\section*{Solution key: broadening of a switching edge in a precursor line}

\textbf{Question.} Triethylgallium is switched into a nitrogen stream that flows through a long tube of inner radius $a$ and length $L$. Derive the variance of its arrival time at the end of the tube, find how the width of the edge depends on line pressure at fixed molar flow and temperature, and evaluate the width for a line that feeds the growth of InGaN wells.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The tube is straight and circular. The flow is steady, laminar and fully developed. With $\rho=r/a$ and mean speed $u$, the axial velocity is
\begin{equation}
v(\rho)=2u(1-\rho^2). \label{eq:v}
\end{equation}
\item Triethylgallium is a trace component. Its concentration $C$ therefore leaves the density, the viscosity and the flow unchanged, and its diffusivity $D$ in nitrogen is a constant at given temperature and pressure.
\item The wall neither adsorbs nor consumes the precursor, so $\partial C/\partial r=0$ at $r=a$. There is no reaction in the gas.
\item The total molar flow stays constant during switching. Temperature and pressure are uniform along the line, so $u$ is uniform too.
\item The injection is axisymmetric, and the tube contains no precursor beforehand. The plane $x=L$ lies in a tube that continues downstream, so nothing is reflected there.
\item The gas is ideal, and at fixed temperature $D$ is inversely proportional to the pressure $P$.
\end{enumerate}

The average over the cross-section is written
\begin{equation}
\langle f\rangle=2\int_0^1 f(\rho)\,\rho\,d\rho .
\end{equation}
It gives $\langle 1\rangle=1$, $\langle\rho^2\rangle=\tfrac12$, $\langle\rho^4\rangle=\tfrac13$, $\langle\rho^6\rangle=\tfrac14$ and $\langle v\rangle=u$.

\subsection*{(a) From the transport equation to axial modes \hfill [4 marks]}

Conservation of the precursor reads
\begin{equation}
\frac{\partial C}{\partial t}+v\frac{\partial C}{\partial x}
=D\left(\nabla_\perp^2C+\frac{\partial^2C}{\partial x^2}\right),
\qquad
\nabla_\perp^2=\frac{1}{a^2\rho}\frac{\partial}{\partial\rho}\,\rho\,\frac{\partial}{\partial\rho}.
\label{eq:cd}
\end{equation}
Consider first a short pulse injected at $x=0$. The Laplace transform $\tilde C=\int_0^\infty e^{-st}C\,dt$ replaces $\partial/\partial t$ by $s$, because $C=0$ initially. Separated solutions $\tilde C=\varphi(\rho)e^{-\lambda x}$ then obey
\begin{equation}
s\varphi-\lambda v\varphi=D\nabla_\perp^2\varphi+D\lambda^2\varphi,
\qquad \varphi'(1)=0. \label{eq:mode}
\end{equation}
The transformed pulse is taken to be expandable in the modes that remain bounded downstream.

At $s=0$ one mode has $\lambda=0$ and constant $\varphi$. Every other bounded mode decays. To see this, suppose that $\lambda=ik$ with real $k$, multiply \eqref{eq:mode} by $\varphi^*$, average, and integrate the radial term by parts. The wall term vanishes, and the real part is
\begin{equation}
0=-D\langle|\nabla_\perp\varphi|^2\rangle-Dk^2\langle|\varphi|^2\rangle .
\end{equation}
Both terms are non-positive, so $k=0$ and $\varphi$ is constant. All other bounded modes thus have $\operatorname{Re}\lambda>0$, and their contributions at $x=L$ vanish exponentially as $L$ grows. What remains is the mode with $\lambda(s)\to0$ as $s\to0$.

\subsection*{(b) The decay constant to second order in $s$ \hfill [6 marks]}

Normalise the remaining mode by $\langle\varphi\rangle=1$. The average of $\nabla_\perp^2\varphi$ vanishes by the wall condition, so averaging \eqref{eq:mode} gives
\begin{equation}
s=\lambda\langle v\varphi\rangle+D\lambda^2. \label{eq:avg}
\end{equation}
At $s=0$ the slope $ds/d\lambda$ equals $u$, which is not zero. Hence $\lambda$ and $\varphi$ have power series
\begin{equation}
\lambda=\lambda_1s+\lambda_2s^2+\dots,\qquad
\varphi=1+s\varphi_1+s^2\varphi_2+\dots,\qquad \langle\varphi_1\rangle=0 .
\end{equation}

\emph{First order.} Equation \eqref{eq:avg} gives $1=\lambda_1u$, so $\lambda_1=1/u$. The local equation \eqref{eq:mode} becomes
\begin{equation}
D\nabla_\perp^2\varphi_1=1-\frac{v}{u}=2\rho^2-1 .
\end{equation}
Multiply by $a^2\rho/D$ and integrate from the axis, where $\rho\varphi_1'$ vanishes:
\begin{equation}
\rho\,\varphi_1'=\frac{a^2}{2D}\left(\rho^4-\rho^2\right).
\end{equation}
The right side is zero at $\rho=1$, as the wall condition demands. Division by $\rho$ and a second integration give
\begin{equation}
\varphi_1=\frac{a^2}{D}\left(\frac{\rho^4}{8}-\frac{\rho^2}{4}+\frac1{12}\right), \label{eq:phi1}
\end{equation}
where the constant follows from $\langle\varphi_1\rangle=\frac{a^2}{D}\left(\frac1{24}-\frac18+\frac1{12}\right)=0$.

\emph{Second order.} Since $\langle\varphi_1\rangle=0$, the constant part of $v$ drops out of the average:
\begin{equation}
\langle v\varphi_1\rangle=-2u\langle\rho^2\varphi_1\rangle
=-\frac{2ua^2}{D}\left(\frac1{32}-\frac1{12}+\frac1{24}\right)
=\frac{a^2u}{48D}. \label{eq:vphi}
\end{equation}
The terms of order $s^2$ in \eqref{eq:avg} are
\begin{equation}
0=\lambda_2u+\lambda_1\langle v\varphi_1\rangle+D\lambda_1^2 .
\end{equation}
With $\lambda_1=1/u$ and \eqref{eq:vphi} this yields
\begin{equation}
\lambda_2=-\frac{K}{u^3},\qquad
K=D+\frac{a^2u^2}{48D}. \label{eq:K}
\end{equation}
$K$ is the Taylor--Aris dispersion coefficient. Its first term is molecular diffusion along the axis. Its second term comes from velocity shear, and radial diffusion reduces it, since $D$ stands in the denominator.

\subsection*{(c) Arrival-time variance and shape of the edge \hfill [4 marks]}

Let $p(t)$ be the normalised precursor flux through the plane $x=L$ after a short pulse. The averaged flux is $\langle vC\rangle-D\,\partial\langle C\rangle/\partial x$. For the remaining mode its transform is an amplitude independent of $L$ times $e^{-\lambda L}$. Therefore, up to exponentially small terms,
\begin{equation}
\ln\int_0^\infty e^{-st}p(t)\,dt=-\lambda(s)L+g(s),\qquad g(0)=0, \label{eq:lnM}
\end{equation}
where $g$ depends on the inlet but not on $L$. The left side is the cumulant series $-\bar t\,s+\tfrac12\sigma_t^2s^2-\dots$ of the arrival time. Comparison of the coefficients gives
\begin{equation}
\bar t=\frac Lu-g'(0),\qquad
\sigma_t^2=-2\lambda_2L+g''(0).
\end{equation}
For a long tube the terms proportional to $L$ lead, and
\begin{equation}
\boxed{\;\sigma_t^2=\frac{2}{u^3}\left[D+\frac{a^2u^2}{48D}\right]L\;}
\label{eq:main}
\end{equation}
in the sense that $\sigma_t^2/L$ tends to $-2\lambda_2$ as $L\to\infty$.

The shape follows from the same expression. Each cumulant $\kappa_n$ grows at most as $L$, while $\sigma_t^n$ grows as $L^{n/2}$. For $n\ge3$ the ratio $\kappa_n/\sigma_t^n$ falls at least as fast as $L^{1-n/2}$, so the standardised arrival time tends to a Gaussian variable.

Equation \eqref{eq:cd} is linear. A step of the inlet flux is a succession of equal pulses, so the normalised flux at the outlet is the running integral of $p$:
\begin{equation}
F(t)=\frac12\left[1+\operatorname{erf}\frac{t-\bar t}{\sqrt2\,\sigma_t}\right]. \label{eq:F}
\end{equation}
The time from one tenth to nine tenths of the full flux is
\begin{equation}
w=2z\sigma_t,\qquad \operatorname{erf}\frac{z}{\sqrt2}=\frac45, \label{eq:w}
\end{equation}
with $z=$ 1.282. The edge on switching off is $1-F$ and has the same width.

\subsection*{(d) Dependence on line pressure \hfill [3 marks]}

Let $\dot n$ be the total molar flow. The ideal-gas law and premise 6 give
\begin{equation}
u=\frac{\gamma}{P},\quad \gamma=\frac{\dot nRT}{\pi a^2},
\qquad D=\frac{\beta}{P}, \label{eq:scal}
\end{equation}
where $\gamma$ and $\beta$ are constants at fixed $\dot n$ and $T$. Substitution into \eqref{eq:main} gives
\begin{equation}
\sigma_t=P\sqrt{2\left(\frac{\beta}{\gamma^3}+\frac{a^2}{48\beta\gamma}\right)L} . \label{eq:P}
\end{equation}
The width is proportional to the pressure. Both terms carry the same factor $P^2$ in the variance, so the proportionality holds for any ratio of shear to molecular dispersion. The reason is that the P\'eclet number
\begin{equation}
\mathrm{Pe}=\frac{au}{D}=\frac{a\gamma}{\beta}
\end{equation}
does not depend on $P$. The ratio of the two terms in $K$ is $\mathrm{Pe}^2/48$, so a change of pressure does not move the line from one regime to the other.

In the shear-dominated regime, $\mathrm{Pe}^2\gg48$, the first term of \eqref{eq:P} drops out, and
\begin{equation}
\sigma_t\simeq a\sqrt{\frac{L}{24Du}}
=P a^2\sqrt{\frac{\pi L}{24\,\beta\,\dot nRT}} . \label{eq:shear}
\end{equation}
At fixed molar flow, half the radius then gives a quarter of the width, and four times the flow gives half of it.

\subsection*{(e) Size of the inlet term \hfill [4 marks]}

The constant $g''(0)$ dropped in \eqref{eq:main} can be found for a definite inlet. Take a pulse whose concentration is uniform over the cross-section at $x=0$, and drop axial molecular diffusion, which is the limit $\mathrm{Pe}\to\infty$. Equation \eqref{eq:mode} loses its last term. Multiply the equation for mode $n$ by $\varphi_m$, subtract the same with $n$ and $m$ exchanged, and average. The radial terms cancel, which leaves
\begin{equation}
(\lambda_n-\lambda_m)\langle v\varphi_n\varphi_m\rangle=0 .
\end{equation}
Modes with different decay constants are thus orthogonal with weight $v$. The amplitude of the remaining mode in a uniform unit pulse is $\langle v\varphi\rangle/\langle v\varphi^2\rangle$, its flux at $x=L$ carries another factor $\langle v\varphi\rangle$, and division by the total $u$ gives
\begin{equation}
g(s)=\ln\frac{\langle v\varphi\rangle^2}{u\langle v\varphi^2\rangle}.
\end{equation}
Insert the series for $\varphi$. The terms with $\varphi_2$ cancel, and to second order
\begin{equation}
g(s)=-s^2\left[\frac{\langle v\varphi_1^2\rangle}{u}-\frac{\langle v\varphi_1\rangle^2}{u^2}\right]
=-\frac{s^2}{768}\,\frac{a^4}{D^2}.
\end{equation}
The last step uses \eqref{eq:phi1}, from which $\langle v\varphi_1^2\rangle/u=a^4/(576D^2)$, and \eqref{eq:vphi}, from which $\langle v\varphi_1\rangle/u=a^2/(48D)$. Hence, for this inlet,
\begin{equation}
\sigma_t^2=\frac{La^2}{24Du}-\frac{a^4}{384D^2}
=\frac{La^2}{24Du}\left[1-\frac{a^2u}{16DL}\right]. \label{eq:end}
\end{equation}
The leading term suffices when $L\gg a^2u/(16D)$, provided that the other modes have decayed. At $s=0$ those modes satisfy
\begin{equation}
\frac1\rho\left(\rho\varphi'\right)'+2\mu(1-\rho^2)\varphi=0,\qquad
\lambda=\frac{\mu D}{a^2u},
\end{equation}
with $\varphi'(1)=0$. The smallest positive eigenvalue is $\mu=$ 12.8.

\subsection*{(f) Numerical illustration \hfill [4 marks]}

\emph{Data.} The line has length 2 m and inner radius 2 mm. It carries 0.0004 mol/s of gas at 300 K and 40 kPa. For triethylgallium in nitrogen the model takes an assumed diffusivity of 0.07 cm$^2$/s at 100 kPa and 300 K. The results below are therefore those of the model.

\emph{Speed and diffusivity.} Equation \eqref{eq:scal} gives $u=$ 1.98 m/s and $D=$ 0.175 cm$^2$/s. The P\'eclet number is 227, and the shear term of $K$ is 1070 times the molecular term. The line is shear-dominated, with $K=$ 188 cm$^2$/s.

\emph{Check of the premises.} With an assumed gas viscosity of 0.00002 Pa\,s, Poiseuille's law gives a pressure drop $8\eta Lu/a^2$ of 159 Pa, which is 0.40\,\% of the line pressure. The inlet term in \eqref{eq:end} lowers the variance by 1.4\,\%, and the slowest of the other modes has the exponent $\lambda L=$ 57. Uniform pressure and the long-tube formula are thus consistent with the data.

\emph{Width of the edge.} The mean transit time $L/u$ is 1.01 s. Equation \eqref{eq:main} gives
\begin{equation}
\sigma_t=\text{0.0980 s},
\end{equation}
and \eqref{eq:w} gives a rise from one tenth to nine tenths in $w=$ 0.251 s.

\emph{Effect of pressure.} At 80 kPa, with the same molar flow and temperature, the speed and the diffusivity are both halved. Equation \eqref{eq:main} then gives $\sigma_t=$ 0.196 s and $w=$ 0.502 s, twice the former values, as \eqref{eq:P} requires.

The edge at 80 kPa takes twice as long to rise from one tenth to nine tenths of the full flux as the edge at 40 kPa. Plotted is $F$ from \eqref{eq:F} against $t-\bar t$, so that the two edges cross at half the full flux; the length of 2 m, the inner radius of 2 mm, the molar flow of 0.0004 mol/s and the temperature of 300 K are held fixed.

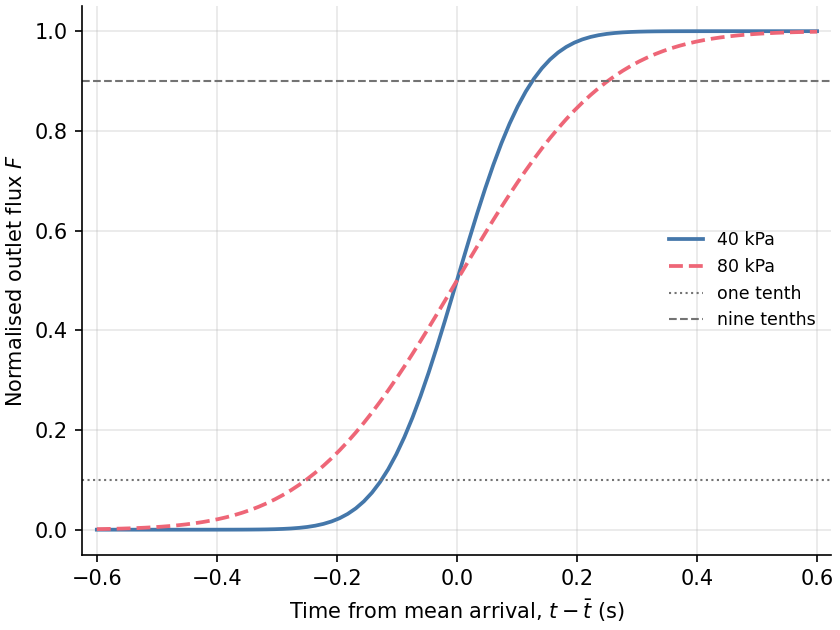

\emph{Meaning for the well.} Let the growth rate follow the delivered triethylgallium flux in proportion, with an assumed rate $G=$ 0.02 nm/s at full flux. Since $F(\bar t+\tau)+F(\bar t-\tau)=1$, the mean of $F$ over the rise is one half, and the thickness grown during the rise is $Gw/2$. At 40 kPa this is 0.0025 nm, and at 80 kPa it is 0.0050 nm.